**Student:** You've given me three desorption runs for magnesium films on Mo(110), and you want a sublimation enthalpy and a vapour pressure. Where do I begin?

**Lecturer:** With the data, which are made for this exercise and rounded as readings are. $N_0$ counts the atoms above the first layer, and $T_p$ is the temperature at which the multilayer rate drops to zero.

| Film | $N_0$ (atoms per nm²) | $T_p$ (K) |
|---|---|---|
| 1 | 40 | 525 |
| 2 | 180 | 549 |
| 3 | 800 | 573 |

The heating rate is $\beta=$ 2 K/s. The standard errors are 4 % in each $N_0$ and 1 K in each $T_p$, all independent.

**Student:** More atoms should desorb faster. Why isn't the rate proportional to $N_0$?

**Lecturer:** We take a flat film that covers the surface until it runs out, with no return of desorbed atoms. The atoms that can leave are those at the top, and their number doesn't depend on the depth below. At equilibrium, evaporation balances condensation. With an ideal monatomic vapour and sticking probability $\alpha$,

$$R=\frac{\alpha\,p_{\rm vap}(T)}{\sqrt{2\pi mkT}} .$$

We assume that evaporation into vacuum keeps this rate. Thickness is absent, so all three films follow one leading edge and leave it at different temperatures.

**Student:** Then the slope of that edge is the sublimation enthalpy.

**Lecturer:** Not quite. Define $E=kT^2\,d\ln R/dT$, per atom. For constant $\alpha$, the Clausius–Clapeyron equation, with the solid's volume neglected, gives $kT^2\,d\ln p_{\rm vap}/dT=\Delta H_{\rm sub}$. The square root contributes $-kT/2$:

$$E=\Delta H_{\rm sub}-\tfrac12 kT .$$

Take $E$ as constant, so that $R=A\,e^{-E/kT}$.

**Student:** But you gave me no rates, just temperatures.

**Lecturer:** The film ends when the integrated rate equals $N_0$. Let the ramp start so cold that we may set the lower limit to zero. With $y=E/kT$ and $x=E/kT_p$,

$$N_0=\frac1\beta\int_0^{T_p}R\,dT=\frac{AE}{\beta k}\int_x^\infty\frac{e^{-y}}{y^2}\,dy .$$

Two integrations by parts give

$$\int_x^\infty\frac{e^{-y}}{y^2}dy=\frac{e^{-x}}{x^2}\left(1-\frac2x\right)+6\int_x^\infty\frac{e^{-y}}{y^4}dy .$$

The last term is positive and smaller than $6e^{-x}/x^4$. Dropping it leaves

$$N_0=\frac{kT_p^2}{\beta E}\,R(T_p)\left(1-\frac2x\right).$$

**Student:** Film 3 is 20 times as thick as film 1, yet it ends a mere 48 K later. That looks suspicious.

**Lecturer:** Differentiate the logarithm of that formula at fixed $E$ and $A$:

$$\frac{d\ln N_0}{d\ln T_p}=s,\qquad s=x+2-\frac{2}{x-2}.$$

So $dT_p/d\ln N_0=T_p/s$. The cut-off rises locally with the logarithm of the thickness. Now divide the formula for film 3 by that for film 1. The prefactor and the heating rate cancel:

$$\frac Ek\left(\frac1{T_1}-\frac1{T_3}\right)+2\ln\frac{T_3}{T_1}+\ln\frac{1-2/x_3}{1-2/x_1}=\ln\frac{N_3}{N_1}.$$

**Student:** $E$ is hidden in $x_1$ and $x_3$ too. Could there be two answers?

**Lecturer:** Not two admissible ones. The cut-off formula gives a positive $N_0$ for both films only if $E>2kT_3$. The derivative of the left side with respect to $\ln E$ is $s_1-s_3$. Since $s$ grows with $x$ for $x>2$, and $x_1>x_3$, this is positive throughout $E>2kT_3$. The numerical root is $E=$ 1.53 eV. It gives $s_1=$ 35.7 and $s_3=$ 32.8.

The term we dropped would raise $N_0$ by a fraction below $6/[x(x-2)]$. For film 3 that is 0.67 %, less than the dose error.

**Student:** Three digits in $E$, from temperatures good to 1 K?

**Lecturer:** Let's see what the errors allow. Choose a reference temperature $T_0=$ 540 K, and write $R_0=R(T_0)$ and $x_0=E/kT_0$. Small changes in the cut-off formula obey

$$\delta\ln N_i=\delta\ln R_0+(x_0+1-s_i)\frac{\delta E}{E}+s_i\frac{\delta T_i}{T_i}.$$

Put $\eta_i=\delta\ln N_i-s_i\,\delta T_i/T_i$. Subtracting film 1 from film 3 gives

$$\frac{\delta E}{E}=\frac{\eta_3-\eta_1}{s_1-s_3}.$$

The standard error of $\eta_i$ is $u_i=\sqrt{u_N^2+(s_i\sigma_T/T_i)^2}$, where $u_N$ is the relative dose error and $\sigma_T$ the temperature error. Hence

$$\frac{u_E}{E}=\frac{\sqrt{u_1^2+u_3^2}}{s_1-s_3}.$$

In size, a relative temperature error enters $E$ multiplied by $s_i/(s_1-s_3)$, which is 12.6 for film 1 and 11.6 for film 3. A relative dose error is divided by $s_1-s_3=$ 2.83. We may report $E=$ 1.53 ± 0.06 eV.

**Student:** And if the thermometer reads every temperature too high by the same factor?

**Lecturer:** Then $\delta T_i/T_i=\varepsilon$ for both films, and the formula gives $\delta E/E=\varepsilon$. That error isn't magnified. A common factor in the doses cancels from $E$ altogether.

**Student:** Is the $kT/2$ worth adding, then?

**Lecturer:** At $T_0$ it is 0.023 eV, smaller than the standard error. But its sign is fixed, so averaging more runs wouldn't remove it. With it, $\Delta H_{\rm sub}(T_0)=$ 1.55 ± 0.06 eV.

**Student:** For the pressure I need $A$. Its error must be dreadful.

**Lecturer:** It is, if you ask for $A$ itself. Eliminate $\delta E$ from the error equations:

$$\delta\ln R_0=w_1\eta_1+w_3\eta_3,$$

$$w_1=\frac{x_0+1-s_3}{s_1-s_3},\qquad w_3=\frac{s_1-x_0-1}{s_1-s_3}.$$

The prefactor is the limit $T_0\to\infty$, so $x_0=0$. The weights become −11.2 and 12.2, and the standard error of $\ln A$ is 1.2. At 540 K they are 0.34 and 0.66, and the error of $\ln R_0$ is 0.053.

**Student:** So I should quote the rate inside the measured range.

**Lecturer:** Yes. Film 1 gives $R(T_1)$ through the cut-off formula, and the Arrhenius law carries it to $T_0$:

$$R_0=\frac{\beta E N_1}{kT_1^2(1-2/x_1)}\exp\left[\frac Ek\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

This is 14.0 atoms per nm² per second. Multiplying by $\sqrt{2\pi mkT_0}$, with $m=$ 24.305 amu, gives $\alpha p_{\rm vap}=$ 6.1 × 10⁻⁴ Pa, with a relative standard error of 5.3 %.

**Student:** I'll set $\alpha=1$ and call that the vapour pressure.

**Lecturer:** The data don't entitle you to. Halve $\alpha$ and double $p_{\rm vap}$, and every cut-off stays where it was. Since a sticking probability can't exceed 1, the inferred product is a lower bound on $p_{\rm vap}$, within its error.

**Student:** Two films fixed two parameters. Of course they fit!

**Lecturer:** That's why we kept film 2 aside. Put its $T_p$ into the cut-off formula, and the fit predicts 191 atoms per nm², against the stated 180. The residual $r=\ln(N_2/N_2^{\rm fit})$ is −0.057.

**Student:** Is that small? The prediction has errors of its own.

**Lecturer:** The same error equations give

$$\delta r=\eta_2-\frac{s_2-s_3}{s_1-s_3}\,\eta_1-\frac{s_1-s_2}{s_1-s_3}\,\eta_3 .$$

Adding the three independent parts in quadrature yields a standard error of 0.091. The residual is smaller than that, so film 2 is consistent with the zero-order law fitted to the other two.

The plot below shows the cut-off formula with $\beta=$ 2 K/s and the fitted $E=$ 1.53 eV and $R_0=$ 14.0 atoms per nm² per second, together with the three films. On the logarithmic dose axis the curve is nearly straight. It passes through films 1 and 3 because they fixed it, while film 2 lies slightly below it.

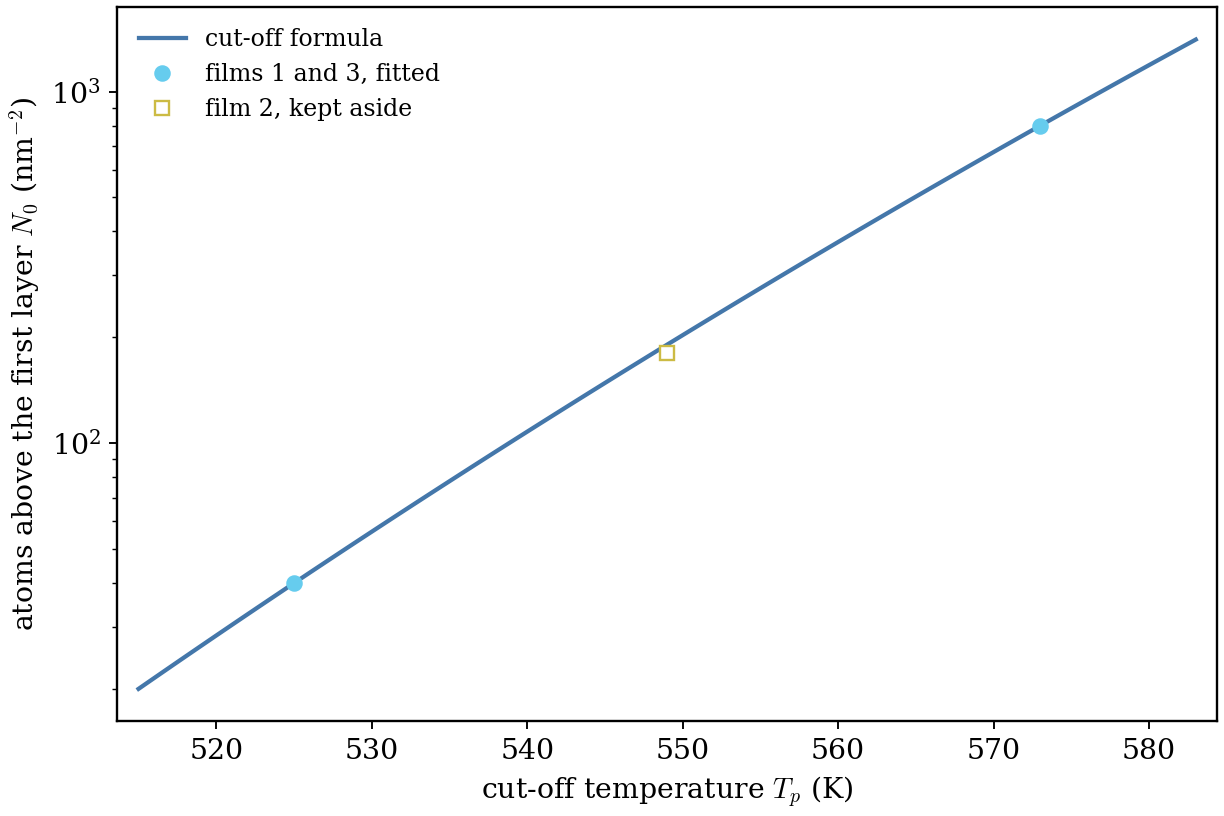

